\section*{Solution key: the swing limit of a hysteresis-free negative-capacitance gate}

\textbf{Problem.} A gate stack on a thin InGaAs-type quantum well contains a positive oxide capacitance $C_{ox}$ in series with a bias-independent negative capacitance $-C_N$, where $C_N>0$. All capacitances are per unit area. The well is a charge sheet at potential $\psi$, coupled to a grounded back plane by a capacitance $C_b$. It has one parabolic subband, one valley and two spin states. Charge is laterally uniform, interface traps are absent, and the gate voltage is imposed. At small fixed drain bias the current is proportional to the electron density $n$. Find the lower bound on the subthreshold swing, its limiting regimes and its crossovers.

\subsection*{(a) Stability and the bound}

Let $Q$ be the gate charge, $C_s=dQ/d\psi>0$ the semiconductor capacitance, and
\begin{equation}
g=\frac1{C_N}-\frac1{C_{ox}} .
\end{equation}
Up to a constant, $V_G=\psi-gQ$. At fixed $V_G$ the second derivative of the free energy with respect to $Q$ is
\begin{equation}
\frac{dV_G}{dQ}=\frac1{C_s}-g .
\end{equation}
It must be positive over the whole operating window. Since $1/C_s$ is smallest at the maximum capacitance $C_{max}$, stability requires $g<1/C_{max}$.

In subthreshold, $n\propto e^{q\psi/kT}$. With $C_{sub}$ the value of $C_s$ at the bias where the swing is taken,
\begin{equation}
S=\frac{dV_G}{d\log_{10}I}=S_0\,(1-gC_{sub}),\qquad S_0=\ln 10\,\frac{kT}{q}.
\end{equation}
Inserting the stability condition gives
\begin{equation}
\boxed{S>S_0\left(1-\frac{C_{sub}}{C_{max}}\right)}
\end{equation}
for every positive $C_{ox}$. The right side is the greatest lower bound. It is approached as $g\to1/C_{max}$ from below, and equality belongs to marginal stability.

\subsection*{(b) Density of states and dimensional analysis}

The subband has the density of states $m/(\pi\hbar^2)$. With $\eta=(E_F-E_1)/kT$, where $E_1$ is the subband edge,
\begin{equation}
n=\frac{m kT}{\pi\hbar^2}\ln(1+e^\eta),\qquad
C_s=C_b+\frac{C_Q}{1+e^{-\eta}},\qquad C_Q=\frac{q^2m}{\pi\hbar^2}.
\end{equation}
Let the window end at $E_F-E_1=\Delta$. Because $C_s$ rises with $\eta$, $C_{max}$ is its value at $\eta_m=\Delta/kT$. Deep in subthreshold, $C_{sub}\to C_b$.

The bound $S_{min}$ could depend on $kT/q$, $\Delta/q$, $C_b$, $C_Q$ and $C_{ox}$. These six quantities contain two independent dimensions, voltage and capacitance per area, so four groups remain:
\begin{equation}
\frac{S_{min}}{kT/q},\quad r=\frac{C_b}{C_Q},\quad \frac{\Delta}{kT},\quad \frac{C_{ox}}{C_Q}.
\end{equation}
Part (a) removes the last group. With $u=e^{-\Delta/kT}$ the deep-subthreshold bound is
\begin{equation}
s\equiv\frac{S_{min}}{S_0}=\frac1{1+r(1+u)} .
\end{equation}

\subsection*{(c) Regimes and crossovers}

\textbf{Back coupling and mass.} Put $p=r(1+u)$. Then
\begin{equation}
s=1-p+O(p^2)\quad(p\ll1),\qquad s=\frac1p-\frac1{p^2}+O(p^{-3})\quad(p\gg1).
\end{equation}
The crossover is $p=1$, where $s=1/2$. For a back insulator of relative permittivity $\varepsilon_b$ and thickness $t_b$, $C_b=\varepsilon_b\varepsilon_0/t_b$, so
\begin{equation}
s=\frac{t_b}{t_b+t_\times},\quad t_\times=\frac{\varepsilon_b\varepsilon_0(1+u)}{C_Q};\qquad
s=\frac{m}{m+m_\times},\quad m_\times=\frac{\pi\hbar^2C_b(1+u)}{q^2}.
\end{equation}
At fixed $C_b$, $\Delta$ and $T$, a smaller density of states therefore lowers the bound: it reduces $C_{max}$ and leaves $C_{sub}$ unchanged.

\textbf{Window edge.} For a degenerate edge, $u\ll1$, and for a window that ends deep in subthreshold, $u\gg1$ ($\Delta<0$), respectively,
\begin{equation}
s=\frac1{1+r}-\frac{r\,u}{(1+r)^2}+O(u^2),\qquad
s=\frac1{ru}-\frac{1+r}{r^2u^2}+O(u^{-3}).
\end{equation}
The leading terms meet at $u=(1+r)/r$, that is at $\Delta=-kT\ln[(1+r)/r]$. There $s$ is half its degenerate value.

\textbf{Temperature at fixed $\Delta>0$.} For $kT\ll\Delta$ the first expansion above applies, and $S_{min}\to S_0/(1+r)$. For $kT\gg\Delta$, $u=1-\Delta/kT+\dots$, hence
\begin{equation}
S_{min}=\ln10\left[\frac{kT}{q}\frac1{1+2r}+\frac{\Delta}{q}\frac{r}{(1+2r)^2}+O\!\left(\frac{\Delta^2}{q\,kT}\right)\right].
\end{equation}
Define the crossover by $u=1/2$, midway between the limits 0 and 1. It lies at $T_\times=\Delta/(k\ln2)$.

\textbf{Stability margin and oxide.} Write $g=\lambda/C_{max}$ with $0<\lambda<1$. Then $S/S_0=1-\lambda C_b/C_{max}$, which tends to 1 for $\lambda\to0$ and exceeds the bound by $(1-\lambda)C_b/C_{max}$. The required negative capacitance has magnitude
\begin{equation}
C_N=\frac{C_{ox}}{1+\lambda x},\qquad x=\frac{C_{ox}}{C_{max}} .
\end{equation}
For small $x$, $C_N\simeq C_{ox}(1-\lambda x)$. For large $x$, $C_N\simeq(C_{max}/\lambda)[1-1/(\lambda x)]$. The crossover is $x=1/\lambda$. The oxide sets the required $C_N$ and leaves the swing bound unchanged.

\subsection*{(d) Correction at finite subthreshold density}

Let $z=e^\eta$. Without the Boltzmann approximation the local swing is
\begin{equation}
\frac{S(\eta)}{S_0}=(1-gC_s)\,\frac{(1+z)\ln(1+z)}{z}.
\end{equation}
The last factor is at least 1, because $\ln(1+z)-z/(1+z)$ vanishes at $z=0$ and has derivative $z/(1+z)^2\ge0$. The boxed bound thus survives with $C_{sub}=C_s(\eta)$. For small $z$,
\begin{equation}
\frac{S}{S_0}=1-gC_b+z\left[\frac{1-gC_b}{2}-gC_Q\right]+O(z^2).
\end{equation}
At marginal stability, with $f=1/(1+u)$, the bracket equals $-(1-f/2)/(r+f)<0$. The local swing first falls as the density rises, so $C_{sub}$ and $S$ must refer to the same bias.

\subsection*{(e) Numbers for the InGaAs-type model}

Take $T=$ 300 K and $t_b=$ 10 nm. The assumed model parameters are $m/m_e=$ 0.05, $\varepsilon_b=$ 10, $\Delta=$ 0.1 eV, $C_{ox}=$ 4 $\mu$F/cm$^2$ and $\lambda=$ 0.9. The results below belong to this model.

The capacitances are $C_Q=$ 3.35 $\mu$F/cm$^2$, $C_b=$ 0.885 $\mu$F/cm$^2$ and $C_{max}=$ 4.16 $\mu$F/cm$^2$. With $r=$ 0.265 and $u=$ 0.0209, the bound is $s=$ 0.787. Since $S_0=$ 59.5 mV per decade,
\begin{equation}
S_{min}=\text{46.9}\ \text{mV per decade}.
\end{equation}
At the chosen margin, $C_N=$ 2.15 $\mu$F/cm$^2$ and $S=$ 48.1 mV per decade.

The crossovers are $t_\times=$ 2.70 nm, $m_\times/m_e=$ 0.0135 and $T_\times=$ 1670 K. The reference well therefore lies on the thick-insulator, heavy-mass and low-temperature sides. In the table each thickness has its own marginal $C_N$. The two-term value uses the large-$p$ expansion in the first row and the small-$p$ expansion in the others.

$S_{min}$ is plotted against the back-insulator thickness $t_b$ for three effective masses, with $T=$ 300 K, $\varepsilon_b=$ 10 and $\Delta=$ 0.1 eV held fixed. Each curve rises towards $S_0$ as the insulator thickens and crosses $S_0/2$ at its own $t_\times$. At every thickness the lighter mass has the lower bound.

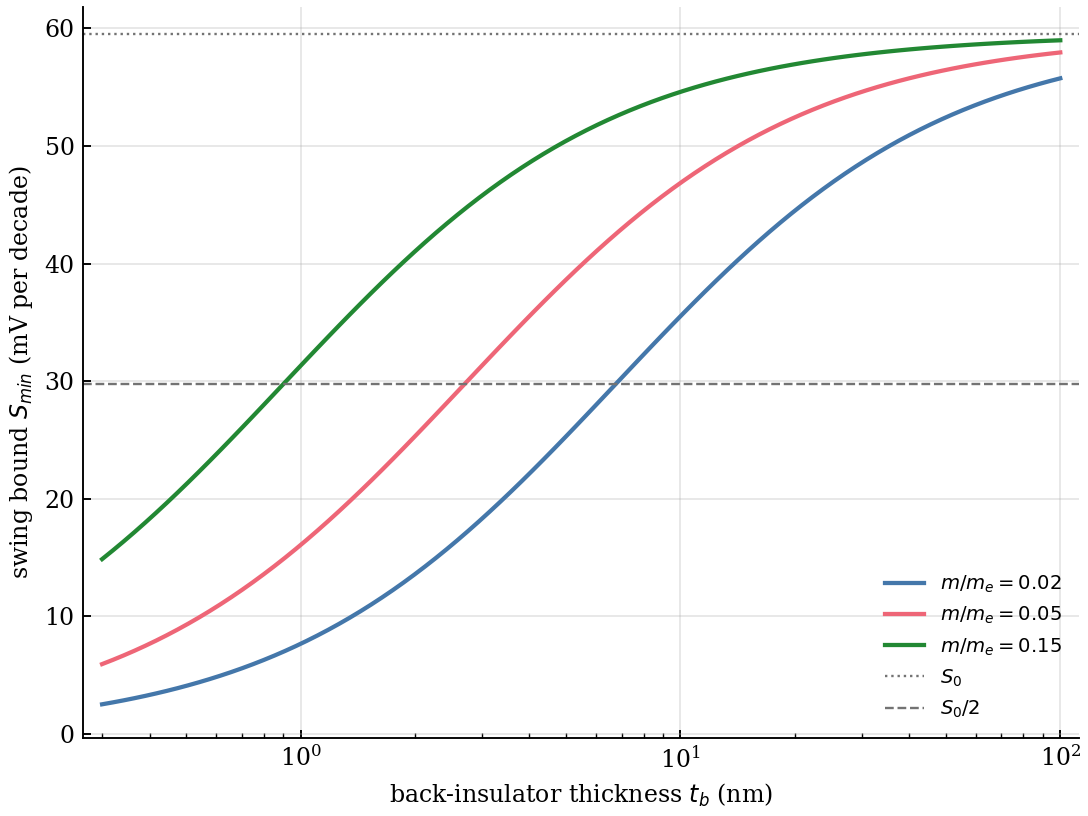

\begin{center}
\begin{tabular}{cccc}
$t_b$ (nm) & $s$ & two-term value & $S_{min}$ (mV per decade)\\ \hline
1 & 0.270 & 0.233 & 16.1\\
10 & 0.787 & 0.730 & 46.9\\
50 & 0.949 & 0.946 & 56.5
\end{tabular}
\end{center}